# The tin–carbon bond after ionization: a sign error and its repair

Tetrabutyltin, $\mathrm{SnBu_4}$ with $\mathrm{Bu}=\mathrm{C_4H_9}$, can lose a butyl radical either as a neutral molecule or as a cation. We want to obtain the dissociation energy of the cation from that of the neutral molecule and two ionization energies. **The first attempt below is wrong.** At each prompt, stop and write down your answer before reading on.

## Conventions and model

Write P for the parent $\mathrm{SnBu_4}$, F for the fragment radical $\mathrm{SnBu_3^{\bullet}}$ and R for the butyl radical. The premises are these:

- Each species is isolated, at rest and in its ground state. Its energy $E$ includes the zero-point vibration.
- A free electron at rest has zero energy.
- The energy of a step is that of the products minus that of the reactants, so a positive value means that energy is absorbed.
- Ionization energies are adiabatic: they join the ground state of the neutral species to the ground state of its ion.
- The parent cation is bound, and the charge stays on the tin fragment when it dissociates.

Four steps enter the problem.

| Step | Energy of the step |
|---|---|
| $\mathrm{P\to F+R}$ | $D_0=E(\mathrm F)+E(\mathrm R)-E(\mathrm P)$ |
| $\mathrm{P\to P^++e^-}$ | $I_P=E(\mathrm{P^+})-E(\mathrm P)$ |
| $\mathrm{F\to F^++e^-}$ | $I_F=E(\mathrm{F^+})-E(\mathrm F)$ |
| $\mathrm{P^+\to F^++R}$ | $D_+=E(\mathrm{F^+})+E(\mathrm R)-E(\mathrm{P^+})$ |

We represent tetrabutyltin by a model with three assumed, round parameters: $D_0$ = 2.5 eV, $I_P$ = 8.5 eV and $I_F$ = 6.5 eV. Every numerical result below belongs to this model and is no datum for the real compound.

Define the difference of the ionization energies as

$$\Delta=I_P-I_F .$$

In the model $\Delta$ = 2.0 eV. It is positive, so the fragment radical ionizes more easily than the parent.

> **Predict.** Will $D_+$ be larger or smaller than $D_0$? Keep your answer for comparison with the attempt.

## The wrong attempt

One of the following four lines introduces an error.

**Line 1.** Replace the dissociation of the cation by a path with the same beginning and end. Give the cation an electron, break the neutral bond, and take the electron off the fragment:

$$\mathrm{P^++e^-\;\to\;P\;\to\;F+R\;\to\;F^++R+e^-}.$$

**Line 2.** The middle step costs $D_0$. If $\delta$ is the combined energy of the two steps that move the electron, then $D_+=D_0+\delta$.

**Line 3.** Ionizing the parent costs $I_P$, and the fragment's $I_F$ is credited against that cost, so $\delta=I_P-I_F$.

**Line 4.** With the subscript w marking the wrong result,

$$D_{\mathrm w}=D_0+I_P-I_F=D_0+\Delta\qquad\text{(wrong)}.$$

This gives 4.5 eV, and with it the false conclusion that ionization strengthens the tin–carbon bond of the model.

> **Predict.** The units are right and the value is positive. Which conservation law could test it without any further data?

## The symptom

Conservation of energy requires that two routes between the same states absorb the same net energy. Start from P and finish at $\mathrm{F^++R+e^-}$.

- **Route A** ionizes the parent and then breaks the bond of the cation. According to the attempt it costs $I_P+D_{\mathrm w}$ = 13.0 eV.
- **Route B** breaks the neutral bond and then ionizes the fragment. It costs $D_0+I_F$ = 9.0 eV.

The routes disagree by

$$(I_P+D_{\mathrm w})-(D_0+I_F)=2\Delta .$$

Go out along route B and return along route A in reverse. The molecule is back in its original ground state, yet 4.0 eV has been released. A closed cycle that creates energy is the symptom. Route B contains nothing but the model's parameters, so the fault lies in $D_{\mathrm w}$.

> **Predict.** Lower the energy of $\mathrm{F^+}$ by a small amount $\varepsilon$ and hold the other four species fixed. What should happen to $D_+$, and what happens to $D_{\mathrm w}$?

The ion $\mathrm{F^+}$ is a product of the dissociation, so by definition $D_+$ falls by $\varepsilon$. The ionization energy $I_F$ also falls by $\varepsilon$, and because it enters $D_{\mathrm w}$ with a minus sign, $D_{\mathrm w}$ rises by $\varepsilon$. The attempt makes a more stable product harder to form. Its response has the right size and the wrong direction, which points to a reversed sign.

## The faulty line

> **Predict.** Follow the arrows of Line 1. Is the parent being ionized or neutralized? Which line treats it otherwise?

**Line 3 is the faulty line.** The first arrow is $\mathrm{P^++e^-\to P}$, the reverse of ionization, and its energy is $-I_P$. The last arrow ionizes the fragment, and its energy is $+I_F$. Hence

$$\delta=-I_P+I_F=-\Delta .$$

Line 3 reversed the sign of this difference, and Line 4 inherited the error.

To see what the attempt did calculate, insert the definitions:

$$D_{\mathrm w}=E(\mathrm{P^+})+2E(\mathrm F)+E(\mathrm R)-2E(\mathrm P)-E(\mathrm{F^+}).$$

This is the energy of $\mathrm{2P+F^+\to P^++2F+R}$. That reaction balances in atoms and in charge, but it produces the parent cation that we meant to break.

## The mended derivation

Begin with the definition, which fixes every sign:

$$D_+=E(\mathrm{F^+})+E(\mathrm R)-E(\mathrm{P^+}).$$

> **Predict.** Express each ion's energy through that of its neutral species. Which ionization energy acquires the minus sign?

It is $I_P$, because $\mathrm{P^+}$ is the reactant. With $E(\mathrm{F^+})=E(\mathrm F)+I_F$ and $E(\mathrm{P^+})=E(\mathrm P)+I_P$,

$$D_+=\big[E(\mathrm F)+E(\mathrm R)-E(\mathrm P)\big]+I_F-I_P .$$

The bracket is $D_0$, so

$$\boxed{D_+=D_0+I_F-I_P=D_0-\Delta}$$

Removing an electron raises the bound state by $I_P$ and the separated fragments by $I_F$. The dissociation energy is the gap between these two levels. **Ionization therefore weakens the bond whenever the fragment radical ionizes more easily than the parent.**

In the model $D_+$ = 0.5 eV. Both checks now succeed: route A costs $I_P+D_+=D_0+I_F$, the same as route B, and lowering $I_F$ by $\varepsilon$ lowers $D_+$ by $\varepsilon$.

## The size of the error

> **Predict.** Is the attempt off by $\Delta$ or by $2\Delta$?

It added $\Delta$ where it should have subtracted it, so

$$D_{\mathrm w}-D_+=2\Delta,\qquad \frac{D_{\mathrm w}}{D_+}=\frac{D_0+\Delta}{D_0-\Delta}.$$

In the model the error is 4.0 eV, and the wrong dissociation energy is 9.0 times the correct one.

The same absolute error enters the threshold, the least energy needed to turn P into $\mathrm{F^++R+e^-}$, which is the cost of route A.

| Quantity in the model | Wrong attempt | Mended result |
|---|---|---|
| Dissociation energy of the cation | 4.5 eV | 0.5 eV |
| Change relative to $D_0$ | 80 % stronger | 80 % weaker |
| Threshold for forming $\mathrm{F^++R+e^-}$ | 13.0 eV | 9.0 eV |

> **Predict.** An ionizing event leaves the cation $W$ = 10 eV above the ground state of neutral P. Does its energy suffice to release a butyl radical?

The cation holds $W-I_P$ = 1.5 eV above its own ground state. This exceeds $D_+$ by 1.0 eV, so conservation of energy allows the loss of butyl. The wrong attempt finds a shortfall of 3.0 eV and forbids it. The attempt gives this false verdict for every $W$ between the two thresholds in the table.

> **Predict.** Keep $D_0$ and $I_P$ fixed and vary $I_F$. Where do the two formulas agree, and where does $D_+$ reach zero?

They agree at $I_F=I_P$, where $\Delta=0$, so a check with equal ionization energies cannot reveal the slip. The mended $D_+$ reaches zero at $I_F=I_P-D_0$. The cation is thus bound against loss of butyl, but more weakly than the neutral molecule, when

$$I_P-D_0<I_F<I_P ,$$

which in the model means a fragment ionization energy between 6.0 eV and 8.5 eV.

The fragment ionization energy $I_F$ is varied in the plot of $D_+$ and $D_{\mathrm w}$, with $D_0$ = 2.5 eV and $I_P$ = 8.5 eV held fixed. The two lines have opposite slopes and cross at $I_F=I_P$, where both equal $D_0$; at the model's $I_F$ = 6.5 eV they lie $2\Delta$ = 4.0 eV apart. As $I_F$ falls to 6.0 eV, the mended $D_+$ drops to zero and the cation ceases to be bound, while the wrong attempt predicts an ever stronger bond.

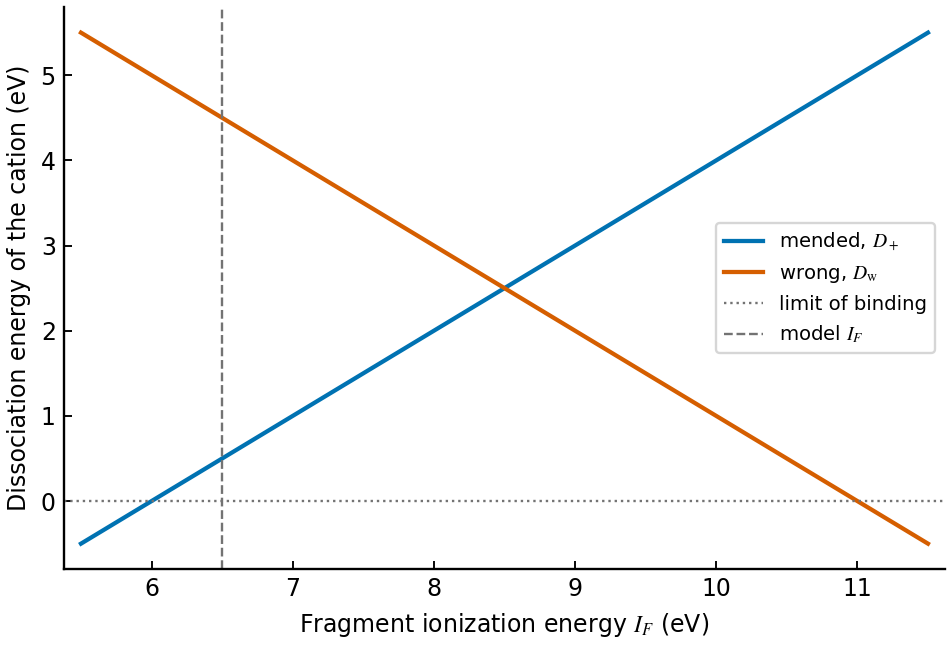

